First-passage times: large deviations and uncertainty bounds

Consider a Markov jump process X(t) on a finite set of states, with time-independent rates, in which every state can be reached from every other. A transition ν leads from a state x(ν) to a state y(ν) at the rate k_ν > 0; several transitions may join the same two states. With the stationary probabilities p_x, the stationary flow through a transition ν that leaves x is q_ν = p_x k_ν. These flows are balanced: at each state the total inflow equals the total outflow.

A counting observable J(t) starts from J(0) = 0 and changes by d_ν at each transition ν. We take every d_ν to be −1, 0 or +1. The stationary mean rate j of the observable, which we suppose positive, and the activity K of the process are

j = Σ_ν q_ν d_ν,  K = Σ_ν q_ν.

If the transitions come in mutually reverse pairs with opposite increments, J is called a current. With q₊ and q₋ the two flows of a pair, define

σ = Σ_pairs (q₊ − q₋) ln(q₊/q₋).

Under local detailed balance, σ is the entropy production rate in units of Boltzmann's constant k_B.

The first-passage time T is the first time at which J reaches a threshold J*, a positive integer. Averages ⟨…⟩ run over paths from a fixed initial state X(0), and primes denote derivatives.

Problem 1. Counting at fixed time

(a) Show that λ(s) = lim (1/t) ln⟨e^(sJ(t))⟩, for t → ∞, is an eigenvalue of a finite matrix. (b) Construct an auxiliary jump process in which J grows at the mean rate λ′(s), and compare its path probabilities with the original ones.

Solution. (a) Let g_x(t) be ⟨e^(sJ(t))⟩ for the initial state x. Conditioning on the first short time interval gives dg/dt = L(s)g, with g_x(0) = 1 and

(Lg)_x = Σ_(ν from x) k_ν [e^(s d_ν) g_y − g_x],

where y stands for y(ν). The matrix L is irreducible and its off-diagonal entries are non-negative. By the Perron–Frobenius theorem its eigenvalue of largest real part is real and simple, with an eigenvector r whose components are positive. Calling this eigenvalue λ, we have for every x

λ = Σ_(ν from x) k_ν [e^(s d_ν) r_y/r_x − 1].  (1)

The vector g(0) lies between two positive multiples of r, and e^(Lt) has non-negative entries. Hence g(t) lies between the same multiples of r e^(λt), which identifies the eigenvalue with the limit λ(s).

As a limit of convex functions, λ(s) is convex. Because the eigenvalue is simple, λ and the ratios r_y/r_x are analytic in s. At s = 0 we have λ = 0 and a constant r, and the derivatives of λ there are the long-time cumulants of J per unit time:

λ(s) = js + Ds² + O(s³),  2D = lim Var J(t)/t.  (2)

(b) Give the auxiliary process the rates k_ν e^(s d_ν) r_y/r_x. By (1), its total escape rate from each state exceeds the original one by λ(s). The probability density of a path is the product of the rates of its jumps, multiplied by the exponential of minus the time integral of the escape rate. In the ratio of the two densities the factors r_y/r_x telescope, so for a path of duration t

P_s[path]/P[path] = (r_X(t)/r_X(0)) exp[sJ(t) − λ(s)t].  (3)

Averaging e^(uJ(t)) with these weights shows that the auxiliary process has the generating function λ(s + u) − λ(s). Its mean rate, the derivative at u = 0, is λ′(s).

Problem 2. The Laplace transform of the passage time

Call the set of s with λ′(s) > 0 the positive branch, and let s(w) be the solution of λ(s) = w on it. Show that for large J*

⟨e^(−wT)⟩ ~ exp[−J* s(w)],  (4)

in the sense that (1/J*) ln⟨e^(−wT)⟩ tends to −s(w). Find the prefactor under the further premise

(S) a single transition has d_ν = +1; the state in which it ends is called x*.

Solution. Since λ is convex and λ′(0) = j > 0, the positive branch is an interval that contains s = 0 in its interior and extends to +∞. On it λ increases without bound. The inverse s(w) therefore exists for all w ≥ 0 and for an interval of negative w, with s(0) = 0.

Take s = s(w). By the ergodic theorem, J(t)/t tends to λ′(s) > 0 with probability one in the auxiliary process, and to j > 0 in the original one. Both processes thus reach the threshold with probability one. This is the step that selects the positive branch.

Because J moves in unit steps, J(T) = J*. Multiply (3) by P[path] and sum over all paths that end at their first arrival at J*. The left side sums to one, so

1 = e^(sJ*) ⟨(r_X(T)/r_X(0)) e^(−wT)⟩.

With r_min and r_max the smallest and largest components of r, it follows that

r_min/r_max ≤ exp[J* s(w)] ⟨e^(−wT)⟩ ≤ r_max/r_min.

The two bounds do not depend on J*, which proves (4).

Under (S) the last jump is the single transition that raises J, so X(T) = x*. The ratio of eigenvector components leaves the average, and

⟨e^(−wT)⟩ = (r_X(0)/r_x*) exp[−J* s(w)],  (5)

with r evaluated at s(w). If the process starts in x*, the prefactor is one and (4) is an equality for every J*.

Problem 3. Mean, variance and tails

Assume (S) and X(0) = x*. (a) Find ⟨T⟩ and Var(T), and state what changes for another initial state. (b) Find the exponential rate at which a passage time near J*τ becomes improbable when τ ≠ 1/j.

Solution. (a) Inverting (2) to second order gives

s(w) = w/j − Dw²/j³ + O(w³).

The cumulant expansion is ln⟨e^(−wT)⟩ = −w⟨T⟩ + w² Var(T)/2 + O(w³). Comparison with −J* s(w) yields

⟨T⟩ = J*/j,  Var(T) = 2DJ*/j³.  (6)

For another initial state, the logarithm of the prefactor in (5) adds to each cumulant a term independent of J*. Equations (6) then hold with relative corrections of order 1/J*.

(b) Markov's inequality applied to e^(−wT) gives, for w > 0,

Prob(T ≤ J*τ) ≤ e^(wJ*τ) ⟨e^(−wT)⟩ = exp(−J*[s − τλ(s)]),

where s = s(w). For w < 0 the same expression bounds Prob(T ≥ J*τ). Suppose that λ′(s) = 1/τ has a solution. It lies on the positive branch and maximises the concave function s − τλ(s). It is positive for τ < 1/j and negative for τ > 1/j, so in each case w has the sign required for the tail that excludes the mean. That tail has probability at most exp[−J* φ(τ)], where

φ(τ) = max_s [s − τλ(s)] = τ I(1/τ).  (7)

Here I(v) = max_s [sv − λ(s)] is the Legendre transform of λ, the rate function of J(t)/t.

Each first arrival at a positive integer occurs through the single transition that raises J, and so leaves the process in x*. By the strong Markov property, T is a sum of J* independent, identically distributed times, each with the transform e^(−s(w)). Cramér's theorem then shows that −1/J* times the logarithm of the tail probability tends to φ(τ) as J* → ∞.

Problem 4. Lower bounds on the diffusion coefficient

Premise (S) is not needed here. (a) Let c_ν be positive numbers for which the modified flows q_ν c_ν are balanced. Show that

λ(s) ≥ s Σ_ν q_ν c_ν d_ν − Σ_ν q_ν (c_ν ln c_ν − c_ν + 1).  (8)

(b) Deduce that 2D ≥ j²/K for a counting observable. (c) Deduce that 2D ≥ 2j²/σ for a current.

Solution. (a) Multiply (1) by p_x and sum over x:

λ = Σ_ν q_ν [exp(u_ν) − 1],  u_ν = s d_ν + ln r_y − ln r_x.

The exponential lies above its tangent at ln c, that is, e^u ≥ c(1 + u − ln c). Apply this to each term with c = c_ν. In the resulting sum, ln r_x is multiplied by the modified inflow to x minus the modified outflow, which is zero. What remains is (8).

(b) A common factor c preserves the balance. The right side of (8) becomes scj − K(c ln c − c + 1), which is largest at c = e^(sj/K). Hence

λ(s) ≥ K[e^(sj/K) − 1].

The two sides have the same value and slope at s = 0, so their second derivatives there obey the same inequality:

2D ≥ j²/K.  (9)

(c) For each pair put η = (q₊ − q₋)/(q₊ + q₋), and choose c₊ = 1 + εη and c₋ = 1 − εη with a common small ε. Then

q₊c₊ − q₋c₋ = (1 + ε)(q₊ − q₋).

Every net flow is multiplied by the same factor, so the balance is preserved. For a current the first sum in (8) becomes (1 + ε)j. Since c ln c − c + 1 = (c − 1)²/2 + O((c − 1)³), the second sum is ε²G/2 + O(ε³), where

G = Σ_pairs (q₊ + q₋)η².

G is positive because j > 0 requires a nonzero net flow. The choice ε = sj/G gives

λ(s) ≥ js + j²s²/(2G) + O(s³),

and so 2D ≥ j²/G. Finally, ln(q₊/q₋) = 2 artanh η and η artanh η ≥ η², so that

σ = 2 Σ_pairs (q₊ + q₋) η artanh η ≥ 2G.

Therefore

2D ≥ 2j²/σ.  (10)

Problem 5. Uncertainty relations for the passage time

Assume (S) and X(0) = x*. Bound the relative variance of T.

Solution. By (6),

Var(T)/⟨T⟩² = 2D/(jJ*) = (2D/j²)/⟨T⟩.

Inserting (10) and (9) gives

Var(T)/⟨T⟩² ≥ 2/(σ⟨T⟩)  for a current,  (11)

Var(T)/⟨T⟩² ≥ 1/(K⟨T⟩)  for a counting observable.  (12)

A current is a counting observable and obeys both; (11) is the stronger bound when K > σ/2. With the start in x*, both hold for every J*. For another initial state they hold to leading order in 1/J*, by Problem 3(a).

Problem 6. A two-state single-electron transistor

Model the transistor as an island with n = 0 or 1 extra electrons, joined by tunnel junctions to a source and a drain at temperature θ. Electrons tunnel one at a time, as a Markov process with these rates:

source to island, a₊;  island to source, a₋;
island to drain, b₊;  drain to island, b₋.

The electrochemical potentials of the leads differ by μ_S − μ_D = e₀V > 0, where e₀ is the elementary charge. If E is the energy needed to add the electron, local detailed balance reads

a₊/a₋ = exp[(μ_S − E)/(k_Bθ)],  b₊/b₋ = exp[(E − μ_D)/(k_Bθ)].

Let J be the net number of electrons delivered to the drain, and start with n = 0. Find s(w), the mean and variance of T, and the form taken by (11) and (12).

Solution. The observable J is a current. The transition with rate b₊ is the single one that raises it, and it ends in n = 0. Thus (S) holds and the process starts in x*. Define

Γ = a₊ + a₋ + b₊ + b₋,  B₊ = a₊b₊,  B₋ = a₋b₋,

A = ln(B₊/B₋) = e₀V/(k_Bθ).

The entries of L(s) are

L₀₀ = −(a₊ + b₋),  L₀₁ = a₊ + b₋e^(−s),
L₁₀ = a₋ + b₊e^s,  L₁₁ = −(a₋ + b₊),

and its characteristic equation is

λ² + Γλ = B₊(e^s − 1) + B₋(e^(−s) − 1).  (13)

Differentiation gives (2λ + Γ)λ′ = B₊e^s − B₋e^(−s). The larger eigenvalue has 2λ + Γ > 0, so the positive branch is s > −A/2.

With λ = w, equation (13) is a quadratic for e^s whose two roots have the product e^(−A). The larger root belongs to the positive branch. For w > λ(−A/2), therefore,

s(w) = ln[(Y + √(Y² − 4B₊B₋))/(2B₊)],  Y = w² + Γw + B₊ + B₋,

and ⟨e^(−wT)⟩ = exp[−J* s(w)] for every J*.

Differentiating (13) once and twice at s = 0 gives

j = (B₊ − B₋)/Γ,  2D = (B₊ + B₋ − 2j²)/Γ.

In terms of the Fano factor F = 2D/j, equations (6) become

⟨T⟩ = J*/j,  Var(T)/⟨T⟩² = F/J*,  F = coth(A/2) − 2j/Γ.  (14)

The stationary probabilities are p₀ = (a₋ + b₊)/Γ and p₁ = (a₊ + b₋)/Γ. Each junction carries the net flow j, and the probabilities cancel in the sum of the two logarithms in σ. Hence

σ = jA,  K = 2(a₊ + b₋)(a₋ + b₊)/Γ.

It follows that σ⟨T⟩ = J*A, and the bounds (11) and (12) read

F ≥ 2/A,  F ≥ j/K.  (15)

Problem 7. The time to pass 1000 electrons

Let a jump that releases the energy Δ cross a junction of resistance R at the golden-rule rate for metallic electrodes,

k(Δ) = Δ/(e₀²R[1 − exp(−Δ/(k_Bθ))]).

The model has the assumed resistances R_S = 10⁶ Ω on the source side and R_D = 2 × 10⁶ Ω on the drain side. The gate holds E midway between μ_S and μ_D. Take θ = 0.1 K, V = 0.05 mV and J* = 1000.

(a) Find the mean and standard deviation of T and compare with the two bounds. (b) Follow the comparison as the bias varies. (c) Bound the probabilities that T falls short of its mean, or exceeds it, by at least the fraction δ = 0.1.

Solution. (a) Forward jumps release Δ = e₀V/2 and backward jumps release −e₀V/2. With z = e^(−A/2),

a₊ = V/[2e₀R_S(1 − z)],  a₋ = za₊,
b₊ = V/[2e₀R_D(1 − z)],  b₋ = zb₊.

Put ρ = R_S R_D/(R_S + R_D)², which is at most 1/4. The results of Problem 6 reduce to

j = V/[2e₀(R_S + R_D)],

F = coth(A/2) − 2ρ tanh(A/4),

j/K = ρ sinh(A/2)/(1 + 2ρ[cosh(A/2) − 1]).

For the model, A = 5.80, ρ = 0.222, j = 5.20 × 10⁷ s⁻¹ and F = 0.608. By (14) the passage takes on average

⟨T⟩ = 19.2 μs,

with a standard deviation of 0.474 μs, or 2.47 % of the mean.

The two costs are σ⟨T⟩ = 5800 and K⟨T⟩ = 2290. The entropic bound (11) requires a relative standard deviation of at least 1.86 %, and the activity bound (12) at least 2.09 %. Both are satisfied, and the activity bound is the stronger at this bias.

(b) The same formulas give the following values, in which F is to be compared with the last two columns according to (15).

V (mV) | A | ⟨T⟩ (μs) | F | 2/A | j/K
0.005 | 0.580 | 192 | 3.48 | 3.45 | 0.0642
0.02 | 2.32 | 48.1 | 0.985 | 0.862 | 0.240
0.05 | 5.80 | 19.2 | 0.608 | 0.345 | 0.437
0.2 | 23.2 | 4.81 | 0.556 | 0.0862 | 0.500

The derivative of j/K with respect to A has the sign of (1 − 2ρ)cosh(A/2) + 2ρ, which is positive. Thus j/K rises from 0 to 1/2 while 2/A falls, and the two bounds cross once, at A = 4.92, or V = 0.0424 mV.

As A → 0, the product FA/2 tends to 1, so (11) becomes an equality in this limit. As A → ∞ within the two-state model, F tends to 1 − 2ρ and j/K to 1/2. For equal resistances, ρ = 1/4, the two limits coincide and (12) becomes an equality. Neither numerical constant in (11) and (12) can therefore be raised.

The bias V runs from 0.005 to 0.2 mV in the figure, which compares F with the two bounds (15) at θ = 0.1 K and the model's ρ = 0.222. At low bias F follows the entropic bound 2/A closely, and above V = 0.0424 mV the activity bound j/K is the stronger one. Because the resistances are unequal, a gap remains at high bias, where F levels off at 1 − 2ρ = 0.556 and j/K at 1/2.

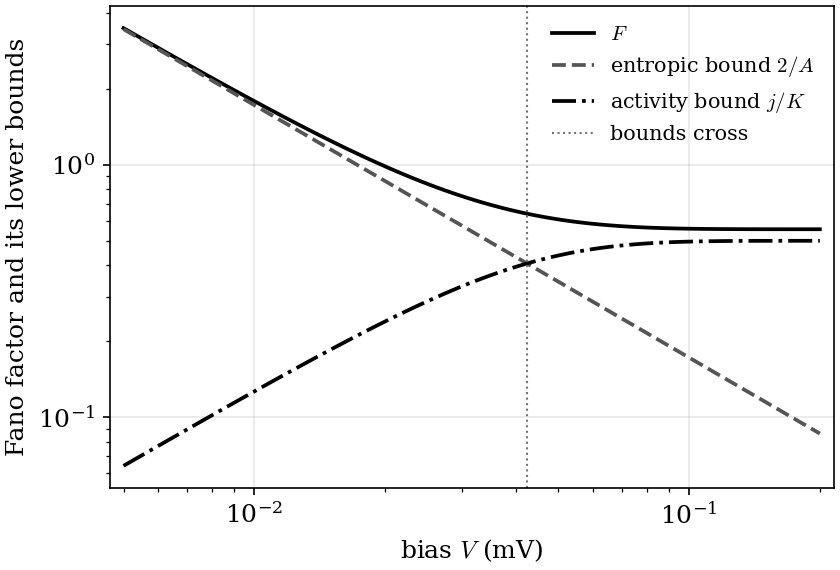

(c) Solve λ′(s) = 1/τ with λ from (13), and insert the result in (7). For τ = (1 − δ)/j the solution is s = 0.176, which gives J*φ = 8.90. For τ = (1 + δ)/j it is s = −0.155, which gives J*φ = 7.65. A Gaussian with the variance (6) would have the exponent J*δ²/(2F) = 8.22 on both sides. This lies between the two values: the late tail decays more slowly than the Gaussian, and the early tail faster. For the passage of 1000 electrons through the model transistor,

Prob(T ≤ 17.3 μs) ≤ 1.4 × 10⁻⁴,

Prob(T ≥ 21.1 μs) ≤ 4.8 × 10⁻⁴.